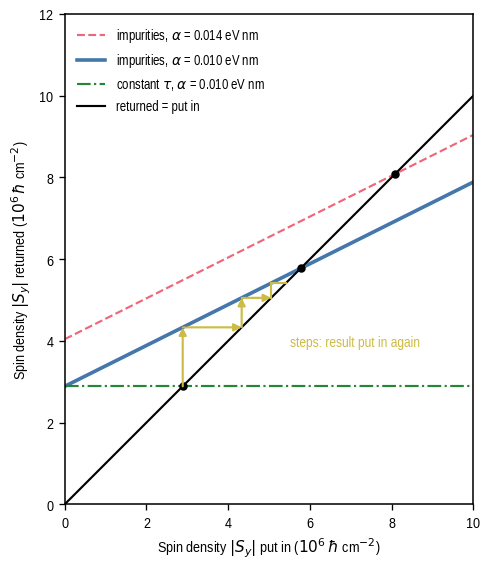

**1. A field of 1 V/cm along $x$ polarizes the spins of a model two-dimensional electron gas with Rashba coupling $\alpha$. Where is the spin density $|S_y|$ for impurity scattering at $\alpha=0.010$ eV nm?**

Where the blue line meets the black one. The Boltzmann equation needs the spin density in order to calculate it, because electrons scattered into a state bring some spin with them. Only at the crossing does the equation return what was put in.

**2. What do the height and slope of the blue line mean?**

Its left end, near 2.9, is what the field produces without any spin carried in by scattering. Over the full width the line rises by about 5 for 10 put in, so half of the input comes back. The solution is therefore the left-end value divided by $1-\tfrac12$: twice the green level, where collisions carry no spin in.

**3. Does a larger $\alpha$ slow the iteration?**

No. The salmon line starts higher but runs parallel to the blue one. With lifetime and field fixed, $\alpha$ sets the drive, while the slope sets the convergence. Each yellow step halves the remaining error, and steps on the salmon line would do the same. Start each line from its own left-end value, which is half its solution and so 50% too low: six steps then leave $50\%/2^6\approx0.8\%$, for either $\alpha$.

**4. Can a different step length do better?**

Move by $\beta$ times the difference between returned and put-in values:

$$S_{\text{new}}=S+\beta\,(S_{\text{returned}}-S).$$

The yellow staircase has $\beta=1$. On a line of slope $\tfrac12$, each step multiplies the error by $1-\beta/2$. Damping, $\beta<1$, only slows the approach. With $\beta=2$ the error vanishes in one step: double the first vertical arrow, and its tip reaches the height of the blue–black crossing. Between 2 and 4 the values jump from side to side but still converge; at 4 they alternate for ever, and beyond it they run away.